Dear colleague,

You asked how one formula can describe a tunnel barrier, an open constriction and a dirty wire, and what it says about an Al/AlOx/Al junction. The formula gives the matrix current through a connector between two nodes. I derive it from scattering theory, reduce it to a function of one phase, and evaluate it for a model junction with and without a pinhole.

## 1. Premises and conventions

**Nodes.** The two films are nodes $j=1,2$. The state of each is a matrix $\check G_j$ in an internal space, with $\check G_j^2=1$. For normal films this is Keldysh space, and at energy $E$

$$\check G_j=\begin{pmatrix}1&2(1-2f_j)\\0&-1\end{pmatrix},$$

where $f_j(E)$ is the occupation. Elastic scattering in a node makes $\check G_j$ the same for all channels and both directions of motion. It enters the equation of motion as the self-energy $-i\hbar v\,\check G_j/(2\ell)$, with velocity $v$ and mean free path $\ell$.

**Connector.** Between the nodes sits an elastic scatterer that conserves flux and acts as the unit matrix in the internal space. The scattering region and the adjoining zones of a few $\ell$ are so short that the energy term in the equation of motion may be dropped there.

**Units.** $e>0$ and $G_0=2e^2/h$, so the transmissions $T_n$ are counted per orbital channel, with spin degeneracy. Current is particle flow from 1 to 2 times $e$.

Amplitudes are normalised to unit flux. Pauli matrices $\sigma_{x,y,z}$ act on the direction of motion, with $\sigma_z=+1$ for right-movers. The transfer matrix $M$ takes amplitudes from the left of the scatterer to its right.

**Reduction to single channels.** Flux conservation allows the polar decomposition $M=U'M_0U$. Here $U,U'$ are unitary and mix channels without mixing directions, and $M_0$ consists of one block per channel,

$$M_0=e^{y\sigma_x}=\begin{pmatrix}\cosh y&\sinh y\\ \sinh y&\cosh y\end{pmatrix}.$$

A wave arriving from the left has amplitudes $(1,r)$ on the left and $(t,0)$ on the right. The block then gives $r=-\tanh y$ and $t=1/\cosh y$, hence $T=1/\cosh^2y$. Since $U,U'$ commute with $\sigma_z$ and $\check G_j$, they drop out of the conditions and traces below. I can therefore treat one channel and sum at the end.

## 2. Conditions on the Green function

In node $j$ the Green function $\mathcal G(x,x')$, multiplied by $\hbar v$, obeys

$$\Big(i\sigma_z\partial_x+\frac{i}{2\ell}\check G_j\Big)\mathcal G(x,x')=\delta(x-x').$$

Away from the source this reads $\partial_x\mathcal G=-K_j\mathcal G/(2\ell)$ with $K_j=\sigma_z\check G_j$ and $K_j^2=1$. Put the source $x'$ immediately to the left of the scatterer. The part of $\mathcal G$ with $K_1=+1$ grows towards $x\to-\infty$, and the part with $K_2=-1$ grows towards $x\to+\infty$. A bounded $\mathcal G$ therefore requires

$$(1+K_1)\,\mathcal G=0\ \text{ for } x<x',\qquad (1-K_2)\,\mathcal G=0\ \text{ to the right of the scatterer.}$$

If $\ell$ differs between channels, the growth rates change but these projectors do not.

The delta function makes $\mathcal G$ jump by $-i\sigma_z$ at $x=x'$, so one matrix $g$ describes both sides of the source:

$$\mathcal G(x'\pm0,x')=-\tfrac{i}{2}\,(g\pm1)\,\sigma_z .$$

Beyond the scatterer $\mathcal G$ equals $M_0\,\mathcal G(x'+0,x')$. With

$$A=\sigma_z\check G_1,\qquad B=Q\,\check G_2,\qquad Q=M_0^{-1}\sigma_zM_0,$$

the two conditions become

$$(1+A)(g-1)=0,\qquad (1-B)(g+1)=0 .$$

Subtracting the second from the first gives $(A+B)\,g=2+A-B$, so that

$$g=(A+B)^{-1}(2+A-B).$$

This also satisfies each condition separately. From $A^2=B^2=1$ follows $B(A+B)=(A+B)A$ and $A(A+B)=(A+B)B$, so either matrix turns into the other when moved through $(A+B)^{-1}$. Now $g-1=2(A+B)^{-1}(1-B)$, and hence

$$(1+A)(g-1)=2(A+B)^{-1}(1+B)(1-B)=0.$$

Likewise $g+1=2(A+B)^{-1}(1+A)$ gives $(1-B)(g+1)=2(A+B)^{-1}(1-A)(1+A)=0$.

## 3. The matrix current

For flux-normalised amplitudes the flux operator is $\sigma_z$. The flux matrix is thus proportional to $\mathrm{tr}_\sigma(\sigma_z g\sigma_z)=\mathrm{tr}_\sigma\,g$, where the trace runs over directions and leaves a matrix in the internal space.

**The matrix Q.** Because $\sigma_z$ reverses the sign of $\sigma_x$ when moved past it,

$$Q=e^{-2y\sigma_x}\sigma_z=C\sigma_z+iS\sigma_y,\qquad C=\cosh2y=\frac2T-1,\quad S=\sinh2y .$$

**Products.** Write $P=\{\check G_1,\check G_2\}$ and $D=[\check G_1,\check G_2]$. Since $\check G_j^2=1$, $P$ commutes with both $\check G_j$ and hence with $D$, and $D^2=P^2-4$. With $\sigma_zQ=C+S\sigma_x$ and $Q\sigma_z=C-S\sigma_x$,

$$\{A,B\}=CP+S\sigma_xD,\qquad [A,B]=CD+S\sigma_xP .$$

**The inverse.** It follows that $(A+B)^2=2+CP+S\sigma_xD$. Multiplying by the same expression with the opposite sign of $S$ gives

$$(2+CP)^2-S^2(P^2-4)=(2C+P)^2,$$

where $C^2-S^2=1$ was used. I assume that $2C+P$ is invertible. Then

$$\big[(A+B)^2\big]^{-1}=\frac{2+CP-S\sigma_xD}{(2C+P)^2}.$$

The fraction is unambiguous because $P$ commutes with everything in it.

**The trace.** Since $(A+B)(A-B)=-[A,B]$,

$$g=\big[(A+B)^2\big]^{-1}\big\{2(A+B)-[A,B]\big\}.$$

The term with $A+B$ contains $\sigma_z$ and $\sigma_y$. Multiplied by $1$ or $\sigma_x$ these remain traceless, so this term drops out. In the other term the parts without a Pauli matrix survive:

$$\mathrm{tr}_\sigma\,g=-2\,\frac{(2+CP)\,CD-S^2PD}{(2C+P)^2}=-\frac{2D}{2C+P}.$$

Inserting $C=2/T-1$,

$$\mathrm{tr}_\sigma\,g=-\frac{2T\,[\check G_1,\check G_2]}{4+T(\{\check G_1,\check G_2\}-2)} .$$

**Normalisation.** I define the matrix current so that the electric current is $I_{\rm el}=\frac{1}{4e}\int dE\,\check I^{K}$, where $K$ marks the upper right element. For normal films $P=2$, and the upper right element of $D$ is $8(f_1-f_2)$. The Landauer formula for an open channel then fixes $\check I=-G_0\,\mathrm{tr}_\sigma\,g$. Summed over channels,

$$\boxed{\ \check I=2G_0\sum_n\frac{T_n\,[\check G_1,\check G_2]}{4+T_n\big(\{\check G_1,\check G_2\}-2\big)}\ }$$

For other transmissions the same rule gives $\check I^K=4G_0\sum_nT_n(f_1-f_2)$, which is the Landauer formula again. Exchanging 1 and 2 reverses the sign of $\check I$, so what leaves one node enters the other.

## 4. One phase instead of two matrices

Take a two-dimensional internal space and place both matrices on a circle:

$$\check G_j=\begin{pmatrix}0&e^{-i\varphi_j}\\e^{i\varphi_j}&0\end{pmatrix},\qquad\varphi=\varphi_2-\varphi_1 .$$

The phase $\varphi$ is fictitious: it labels the pair of matrices and need not be a phase applied to your junction. Multiplication gives

$$\check G_1\check G_2=\begin{pmatrix}e^{i\varphi}&0\\0&e^{-i\varphi}\end{pmatrix},\qquad P=2\cos\varphi,\qquad D=2i\sin\varphi\,\tau_3,$$

with $\tau_3$ the diagonal Pauli matrix of the internal space. The denominator becomes $4-4T_n\sin^2(\varphi/2)$. Hence $\check I=i\tau_3\,I(\varphi)$ with the connector function

$$\boxed{\ I(\varphi)=G_0\sum_n\frac{T_n\sin\varphi}{1-T_n\sin^2(\varphi/2)}\ }$$

It has the dimension of a conductance. I use it for $|\varphi|<\pi$.

**Small phase.** Let $G=G_0\sum_nT_n$. Each term expands as $T_n[\varphi+(T_n/4-1/6)\varphi^3+\dots]$. With $F=\sum_nT_n(1-T_n)/\sum_nT_n$,

$$I(\varphi)=G\Big[\varphi+\Big(\frac1{12}-\frac F4\Big)\varphi^3+\dots\Big].$$

$F$ is the Fano factor of the normal-state shot noise at zero temperature and with energy-independent $T_n$. A noise measurement under those conditions thus gives you the cubic coefficient.

## 5. Three connectors

**Tunnel.** Let the largest transmission $T_{\max}$ tend to zero at fixed $G$. Each denominator lies between $1-T_{\max}$ and $1$, so

$$I(\varphi)=G\sin\varphi .$$

**Ballistic.** Every channel that contributes has $T_n=1$. The denominator is $\cos^2(\varphi/2)$, and $\sin\varphi=2\sin(\varphi/2)\cos(\varphi/2)$ gives

$$I(\varphi)=2G\tan(\varphi/2).$$

**Diffusive.** Model the conductor as a chain of $k$ equal short connectors, each of conductance $kG$, joined by nodes in which the matrix current is conserved. Equal phase steps $\varphi/k$ make the currents $i\tau_3I$ equal along the chain and so satisfy conservation. By the small-phase expansion each piece carries

$$kG\Big[\frac{\varphi}{k}+O(k^{-3})\Big]\ \longrightarrow\ G\varphi\qquad(k\to\infty),$$

$$I(\varphi)=G\varphi .$$

The kind of short connector does not matter, because $0\le F\le1$ bounds the cubic coefficient.

The channel sum agrees with this. For a diffusive wire much longer than its mean free path and much shorter than its localisation length, Dorokhov's distribution of transmissions is

$$\rho(T)=\frac{G}{2G_0}\,\frac{1}{T\sqrt{1-T}} .$$

It satisfies $G_0\int_0^1\rho\,T\,dT=G$. Substituting $T=1-u^2$ in the connector function,

$$I(\varphi)=G\sin\varphi\int_0^1\frac{du}{\cos^2(\varphi/2)+u^2\sin^2(\varphi/2)}=G\,\frac{\sin\varphi}{\sin(\varphi/2)\cos(\varphi/2)}\,\frac\varphi2=G\varphi .$$

## 6. A model Al/AlOx/Al junction with one pinhole

Consider a square junction of side 2000 nm with normal films at zero temperature and small bias. I model the oxide as a rectangular barrier and the films as free-electron metals, with the free-electron mass $m$ throughout. The assumed parameters are:

- oxide thickness $d$ = 1 nm
- barrier height above the Fermi level $U$ = 1.5 eV
- Fermi energy above the band bottom $E_F$ = 10 eV

The results belong to this model.

**Channels.** A smooth barrier conserves transverse momentum, so each transverse mode is a channel. Let $s$ be the fraction of $E_F$ in motion normal to the film. The two-dimensional density of modes per spin gives $N\,ds$ channels in $ds$, with

$$N=\frac{\mathcal A\,mE_F}{2\pi\hbar^2},$$

where $\mathcal A$ is the junction area. Here $N$ is 8.35 × 10⁷. Matching waves at the two faces of the barrier gives

$$T(s)=\frac{4s(1+\eta-s)}{4s(1+\eta-s)+(1+\eta)^2\sinh^2\!\big(w\sqrt{1+\eta-s}\big)},\qquad \eta=\frac U{E_F},\quad w=\frac{d\sqrt{2mE_F}}{\hbar}.$$

At normal incidence $T(1)$ is 6.44 × 10⁻⁶. The oxide's conductance is

$$G_t=G_0N\int_0^1T(s)\,ds,$$

which comes to 15.9 $G_0$, or a resistance of 811 Ω.

**Oxide alone.** Evaluate the connector function at $\varphi$ = 0.9 π. The sum over all channels gives 4.92 $G_0$. It exceeds $G_t\sin\varphi$ by a relative amount of 3.0 × 10⁻⁶, so the intact oxide is a tunnel connector to that accuracy.

**With a pinhole.** Now assume one additional channel with $T=1$. It adds $G_0$ to the conductance and $2G_0\tan(\varphi/2)$ to the connector function:

| Quantity | Oxide | Pinhole | Pinhole share |
|---|---|---|---|
| Conductance, in $G_0$ | 15.9 | 1 | 5.91 % |
| $I(\varphi)$, in $G_0$ | 4.92 | 12.6 | 72.0 % |

The Fano factor of the combined junction is 0.941. In conductance the pinhole is a minor contribution, yet at this phase it carries more than half of the connector function. The total $I(\varphi)$ is 3.36 times what a pure tunnel connector of the same total conductance would give. The reason is visible in the formulas: as $\varphi$ approaches $\pi$, $\sin\varphi$ vanishes while $\tan(\varphi/2)$ diverges, so a single open channel decides the matrix current there.

At what phase does the single pinhole overtake the whole oxide? The connector functions of the oxide, the pinhole and the two together are plotted against $\varphi/\pi$, with the side fixed at 2000 nm, $d$ at 1 nm, $U$ at 1.5 eV and $E_F$ at 10 eV. The oxide's contribution passes through a maximum and falls while the pinhole's keeps rising, and the two cross at $\varphi$ = 0.839 π.

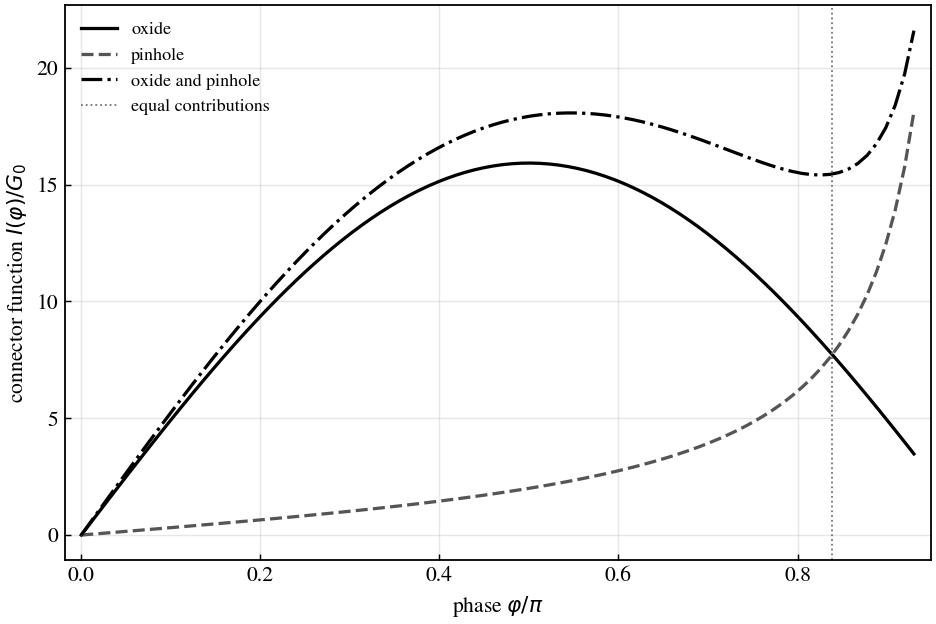

